Dear colleague,

Take a reference state $|0\rangle$ coupled to one other state $|1\rangle$, the two being orthonormal. In the lead atom at the end of this letter they will be the $J=0$ states of $6p_{1/2}^2$ and $6p_{3/2}^2$.

\paragraph{Premises.}
I measure energies from the expectation value of the Hamiltonian in $|0\rangle$. The expectation value in $|1\rangle$ is $D>0$. The coupling $d$ is nonzero, and I make it real and positive by the choice of the phase of $|1\rangle$. The Hamiltonian is split as $H=H_0+V$, with
\begin{equation}
H_0=\begin{pmatrix}0&0\\0&D+g\end{pmatrix},\qquad
V=\begin{pmatrix}0&d\\d&-g\end{pmatrix}.
\label{split}
\end{equation}
The real number $g$ is the amount by which $H_0$ overestimates the diagonal gap $D$. It cancels in $H$, whose eigenvalues are
\begin{equation}
E_\pm=\tfrac12\,(D\pm W),\qquad W=\sqrt{D^2+4d^2}.
\label{levels}
\end{equation}
The splitting $W$ that you would measure is therefore independent of $g$, which belongs to the method of calculation. I write $\Delta=D+g$ for the zeroth-order gap and require $\Delta\neq0$, so that $H_0$ is nondegenerate.

Let $E(z)$ be the eigenvalue of $H(z)=H_0+zV$ that starts from $E(0)=0$, with $z$ complex. The Rayleigh--Schr\"odinger series is its Taylor series $\sum_n E_nz^n$, and the physical problem is $z=1$.

\paragraph{The branch points.}
The secular equation of $H(z)$ is
\begin{equation}
E^2-(\Delta-gz)\,E-d^2z^2=0,
\label{secular}
\end{equation}
with discriminant
\begin{equation}
Q(z)=(\Delta-gz)^2+4d^2z^2
=\bigl[\Delta-(g+2id)z\bigr]\bigl[\Delta-(g-2id)z\bigr].
\label{disc}
\end{equation}
The two eigenvalues meet where one of the factors vanishes, at
\begin{equation}
z_\pm=\frac{D+g}{g\pm2id}.
\label{branch}
\end{equation}
Because $d\neq0$, these points are distinct and lie off the real axis. Each is a simple zero of $Q$ and hence a square-root branch point of the eigenvalues: one circuit around it exchanges the two.

Now define
\begin{equation}
\rho=\sqrt{g^2+4d^2},\qquad
x=\cos\theta=\frac{g}{\rho},\qquad
\sin\theta=\frac{2d}{\rho},\qquad
t=\frac{\rho z}{\Delta},
\end{equation}
with $0<\theta<\pi$. Then $Q=\Delta^2(1-2xt+t^2)$, and the solution of \eqref{secular} that vanishes at $z=0$ is
\begin{equation}
E(z)=\tfrac12\Bigl[\Delta-gz-\Delta\sqrt{1-2xt+t^2}\Bigr],
\label{Ez}
\end{equation}
where the root equals $1$ at $t=0$. On the real axis $Q$ is positive, so the root keeps its sign. Continuation along that axis thus gives $E(1)=E_-$ for $\Delta>0$ and $E(1)=E_+$ for $\Delta<0$.

\paragraph{Convergence of the series.}
A Taylor series converges in the largest disc about its origin in which the function is analytic. The singularities of \eqref{Ez} in the finite plane are $z_\pm=(\Delta/\rho)e^{\mp i\theta}$, so the radius of convergence is
\begin{equation}
R=|z_\pm|=\frac{|D+g|}{\sqrt{g^2+4d^2}}.
\label{radius}
\end{equation}
At $z=1$ the series converges if $R>1$. If $R<1$, its terms are unbounded by the Cauchy--Hadamard theorem, and it diverges.

To settle the case $R=1$, factor the root:
\begin{equation}
\sqrt{1-2xt+t^2}=\sqrt{1-te^{i\theta}}\,\sqrt{1-te^{-i\theta}}
=\sum_{n=0}^{\infty}a_nt^n .
\label{factor}
\end{equation}
In the binomial series of $\sqrt{1-u}$ every coefficient after the leading $1$ is negative. Letting $u$ rise to $1$ shows that these negative coefficients sum to $-1$, so the moduli of all the coefficients sum to $2$. The product of two such series has $\sum_n|a_n|\le4$. It therefore converges absolutely on the circle $|t|=1$, and by Abel's theorem its sum there is the value of the function. The series for the energy consequently converges if and only if
\begin{equation}
|D+g|\ge\sqrt{g^2+4d^2},
\qquad\text{that is,}\qquad
D(D+2g)\ge4d^2 .
\label{criterion}
\end{equation}
With $D>0$ the second form requires $g>-D/2$, hence $\Delta>0$. A convergent series thus sums to the lower level $E_-$.

\paragraph{The individual orders.}
The generating function of the Legendre polynomials is $(1-2xt+t^2)^{-1/2}=\sum_nP_n(x)t^n$. Multiplying it by $1-2xt+t^2$ gives $a_0=1$, $a_1=-x$ and, for $n\ge2$,
\begin{equation}
a_n=P_n-2xP_{n-1}+P_{n-2}=\frac{P_{n-2}-P_n}{2n-1}.
\end{equation}
The last step uses the recurrence $(2n-1)xP_{n-1}=nP_n+(n-1)P_{n-2}$. In \eqref{Ez} the terms with $a_0$ and $a_1$ cancel $\Delta-gz$. Hence $E_0=E_1=0$ and
\begin{equation}
E_n=-\frac{\Delta}{2}\Bigl(\frac{\rho}{\Delta}\Bigr)^{n}\,
\frac{P_{n-2}(x)-P_n(x)}{2n-1},\qquad n\ge2,
\label{orders}
\end{equation}
beginning with $E_2=-d^2/\Delta$ and $E_3=-gd^2/\Delta^2$. Let $S_N=\sum_{n=2}^NE_n$ be the energy through order $N$. For $R\ge1$ each omitted term has modulus at most $\tfrac12\Delta|a_n|R^{-(N+1)}$, so that
\begin{equation}
|E_--S_N|\le2\Delta\,R^{-(N+1)} .
\label{bound}
\end{equation}

The behaviour at large $n$ follows from Darboux's theorem, by which each singularity on the circle of convergence contributes the coefficients of its local expansion. Near $t=e^{i\theta}$, the first factor in \eqref{factor} tends to $\sqrt{2\sin\theta}\,e^{i(\theta/2-\pi/4)}$. The second has coefficients that behave as $-e^{-in\theta}/(2\sqrt{\pi}\,n^{3/2})$. Adding the complex conjugate contribution from $t=e^{-i\theta}$ and multiplying by $-\tfrac12\Delta(\rho/\Delta)^n$, I obtain, at fixed $\theta$,
\begin{equation}
E_n=\Delta\sqrt{\frac{\sin\theta}{2\pi}}\;
\frac{(\rho/\Delta)^n}{n^{3/2}}
\Bigl\{\cos\Bigl[\bigl(n-\tfrac12\bigr)\theta+\frac{\pi}{4}\Bigr]+O(1/n)\Bigr\}.
\label{large}
\end{equation}

\paragraph{Front door and back door.}
For real $z$ the distance between the two eigenvalues is $\sqrt{Q}$. Completing the square in \eqref{disc} gives
\begin{equation}
Q(z)=\rho^2(z-z_a)^2+4d^2R^2,\qquad
z_a=\operatorname{Re}z_\pm=\frac{g\,(D+g)}{g^2+4d^2}.
\label{crossing}
\end{equation}
The levels therefore have an avoided crossing at $z_a$, where their distance takes its least value $2dR$.

I call $|1\rangle$ an intruder when $R<1$. It is a front-door intruder if $z_a>0$, where the avoided crossing lies between $H_0$ and the physical Hamiltonian. It is a back-door intruder if $z_a<0$, where the crossing occurs with the sign of the perturbation reversed. Equations \eqref{criterion} and \eqref{crossing} give four cases.
\begin{itemize}
\item For $g<-D$, the operator $H_0$ puts the two states in the wrong order. Here $R<1$ and $z_a>0$, so there is a front-door intruder.
\item For $-D<g<0$, the order is right but the gap is underestimated, and $z_a<0$. A back-door intruder appears when $D(D+2g)<4d^2$. If $g\le-D/2$, this holds however weak the coupling is.
\item For $g=0$, the branch points are imaginary and neither name applies. The series diverges when $D<2d$.
\item For $g>0$, the gap is overestimated and $z_a>0$. A front-door intruder appears when $D(D+2g)<4d^2$, which requires $D<2d$.
\end{itemize}

You can read the side from the signs of the high orders. With $\varphi=|\arg z_\pm|$, which is $\theta$ for $\Delta>0$ and $\pi-\theta$ for $\Delta<0$, the leading term of \eqref{large} is proportional to $n^{-3/2}R^{-n}\cos(n\varphi+\text{const})$. Its sign changes on average once every $\pi/\varphi$ orders. On the front-door side $\varphi<\pi/2$, and runs of equal sign are on average longer than two orders. On the back-door side they are shorter than two, and they tend to strict alternation as $\varphi\to\pi$.

\paragraph{The Jacobi iteration.}
Write the eigenvector of $H$ as $|0\rangle+c\,|1\rangle$. The first row of the eigenvalue equation gives $E=dc$. Inserting this in the second row, $d+Dc=Ec$, gives
\begin{equation}
r(c)\equiv d+Dc-dc^2=0 .
\end{equation}
The lower level corresponds to the root $c_-=(D-W)/(2d)$. By Jacobi iteration I mean the correction of $c$ by the residual divided by the zeroth-order gap, with the energy updated at every step:
\begin{equation}
c_{k+1}=c_k-\frac{r(c_k)}{\Delta}.
\end{equation}
Put $c_k=c_-+e_k$. Since $r(c_-)=0$ and $D-2dc_-=W$, the residual is $We_k-de_k^2$, and
\begin{equation}
e_{k+1}=\lambda e_k+\frac{d}{\Delta}\,e_k^2,\qquad
\lambda=1-\frac{W}{\Delta}.
\label{error}
\end{equation}
If $|\lambda|<1$, any starting error with $|e_0|<(1-|\lambda|)\Delta/d$ shrinks at each step by at least the fixed factor $|\lambda|+d|e_0|/\Delta<1$. If $|\lambda|>1$, sufficiently small nonzero errors grow, and the solution repels the iteration. The condition $|\lambda|<1$ for local convergence reads
\begin{equation}
D+g>\tfrac12\sqrt{D^2+4d^2}.
\label{jacobi}
\end{equation}

To compare this with \eqref{criterion}, write the plane vector $(D,2d)$ as $(\Delta,0)+(-g,2d)$. The two parts are not parallel, so the triangle inequality gives $W<|\Delta|+\rho$. A convergent series has $\rho\le\Delta$, and therefore $W<2\Delta$. Convergence of the series thus implies local convergence of the iteration. The converse fails in the range $W/2<\Delta<\rho$, where the iteration converges locally in spite of an intruder.

\paragraph{Removing the intruder.}
You are free to change $g$, which shifts a level of $H_0$ and leaves $H$ unchanged. The Cauchy--Schwarz inequality for the vectors $(D/2d,\,1)$ and $(2d,\,g)$ gives $|D+g|\le\rho W/(2d)$, with equality when they are parallel. The largest radius is therefore
\begin{equation}
R_{\max}=\frac{W}{2d}>1,\qquad\text{reached at}\quad g=\frac{4d^2}{D}.
\label{best}
\end{equation}
Under the premises above, a level shift can remove any intruder.

\paragraph{A model of the lead atom.}
Take two $6p$ electrons outside a frozen core, with one radial function for both values of $j$ and no other configuration. They have the spin--orbit energy $\zeta\,\mathbf{l}\cdot\mathbf{s}$ each, with $\zeta>0$ and angular momenta in units of $\hbar$, and they repel each other. Total $J$ is conserved, and the $J=0$ space is spanned by $|0\rangle=|6p_{1/2}^2\rangle$ and $|1\rangle=|6p_{3/2}^2\rangle$. One electron has spin--orbit energy $-\zeta$ for $j=1/2$ and $\zeta/2$ for $j=3/2$, so these states have $-2\zeta$ and $\zeta$.

The same space is spanned by ${}^3P_0$ and ${}^1S_0$. Their Slater--Condon repulsion energies are $F_0-5F_2$ and $F_0+10F_2$, where $F_0=F^{(0)}$ and $F_2=F^{(2)}/25$ in terms of the radial Slater integrals. The repulsion is thus $F_0-5F_2$ times the identity plus $15F_2$ times the projector on ${}^1S_0$. That state is the equal-weight sum over the three time-reversed pairs of the $p$ shell, of which one has $j=1/2$ and two have $j=3/2$. With suitable phases,
\begin{equation}
|{}^1S_0\rangle=\sqrt{\tfrac13}\,|0\rangle+\sqrt{\tfrac23}\,|1\rangle .
\end{equation}
Forming the projector, adding the spin--orbit energies and subtracting the constant $F_0-2\zeta$, I find
\begin{equation}
H=\begin{pmatrix}0&0\\0&3\zeta\end{pmatrix}
+F_2\begin{pmatrix}0&5\sqrt2\\5\sqrt2&5\end{pmatrix}.
\end{equation}
I choose the first matrix as $H_0$. Comparison with \eqref{split} gives $\Delta=3\zeta$, $g=-5F_2$, $d=5\sqrt2\,F_2$ and $D=3\zeta+5F_2$. Hence $\rho=15F_2$, $x=-1/3$, and
\begin{equation}
z_\pm=\frac{\zeta}{5F_2}\,\frac{-1\mp2\sqrt2\,i}{3},\qquad
R=\frac{\zeta}{5F_2}.
\end{equation}
The branch points lie on the back-door side, and $6p_{3/2}^2$ intrudes when $\zeta<5F_2$. Condition \eqref{jacobi} becomes $9\zeta^2-10\zeta F_2-75F_2^2>0$, or $\zeta/F_2>(5+10\sqrt7)/9=3.50$.

For lead I assume the round model values $F_2=0.1$~eV and $\zeta=0.9$~eV, so the numbers that follow belong to the model. To show what the spin--orbit gap does, I also lower $\zeta$ to assumed values of 0.4 and 0.3~eV at the same $F_2$. The coupling is $d=0.707$~eV throughout, and the partial sums come from \eqref{orders}.

\begin{center}
\begin{tabular}{lrrr}
\hline
$\zeta$ (eV) & $0.9$ & $0.4$ & $0.3$ \\
\hline
$R$ & $1.80$ & $0.80$ & $0.60$ \\
$\operatorname{Re}z_\pm$ & $-0.600$ & $-0.267$ & $-0.200$ \\
$\lambda$ & $-0.296$ & $-0.843$ & $-1.211$ \\
$S_2$ (eV) & $-0.1852$ & $-0.417$ & $-0.556$ \\
$S_{10}$ (eV) & $-0.1493$ & $-0.174$ & $0.991$ \\
$S_{20}$ (eV) & $-0.1493$ & $0.044$ & $80.4$ \\
$E_-$ (eV) & $-0.1493$ & $-0.256$ & $-0.295$ \\
\hline
\end{tabular}
\end{center}

At $\zeta=0.9$~eV the spin--orbit gap keeps the branch points outside the unit circle, and \eqref{bound} places $S_{20}$ within 0.024~meV of $E_-$. At $\zeta=0.4$~eV the state $6p_{3/2}^2$ is a back-door intruder: the series diverges, while the iteration still converges locally. At $\zeta=0.3$~eV the series diverges and the solution also repels the iteration. In this last case the shift \eqref{best}, which replaces $g=-0.500$~eV by $g=1.43$~eV, raises the radius to $1.41$ and restores both the convergence of the series and the local convergence of the iteration.

The removal of the intruder by a level shift can be followed in the figure, where I plot the radius \eqref{radius} against $g$ for the three values of $\zeta$ at $F_2=0.1$~eV, so that $H$ is fixed along each curve. Each curve falls to zero at $g=-D$, where $H_0$ is degenerate, and peaks above $R=1$ at $g=4d^2/D$. At the original choice $g=-0.500$~eV only the curve for $\zeta=0.9$~eV lies above $R=1$, but the other two cross that line as $g$ is raised and then stay above it.

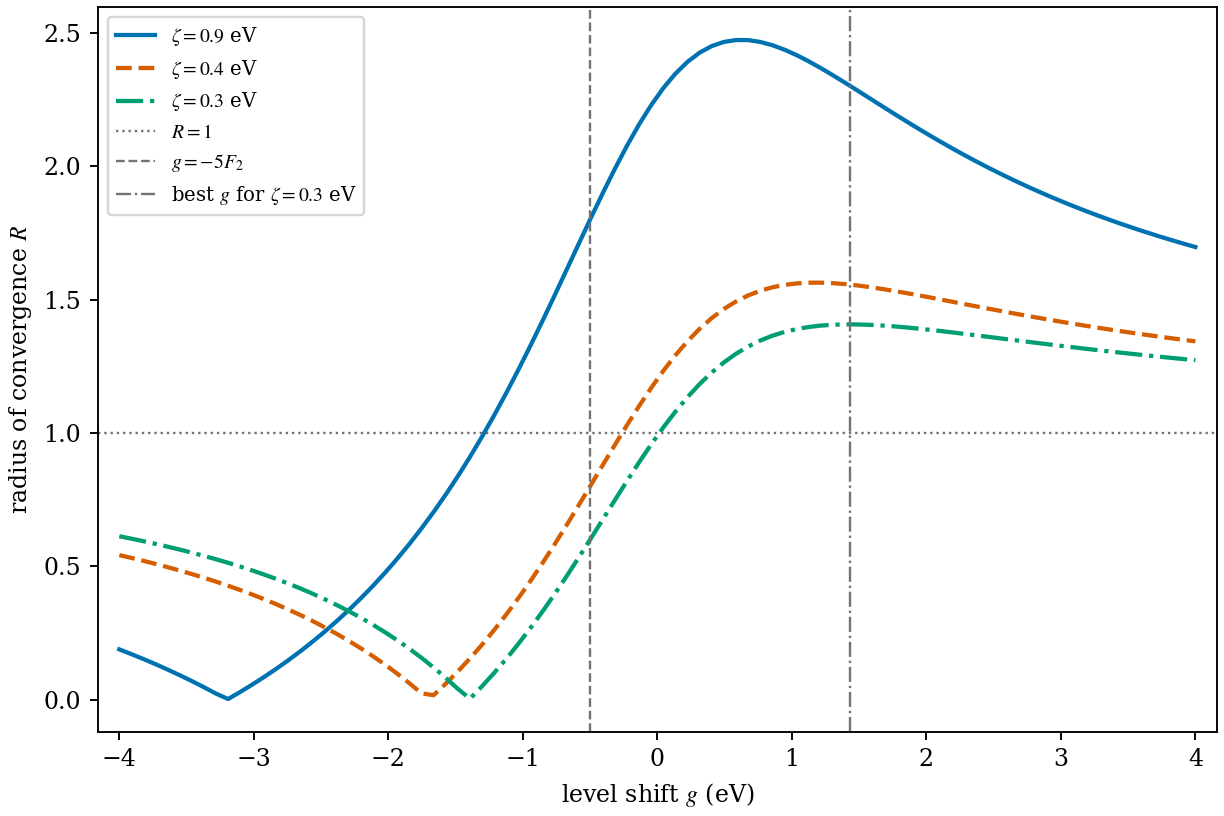

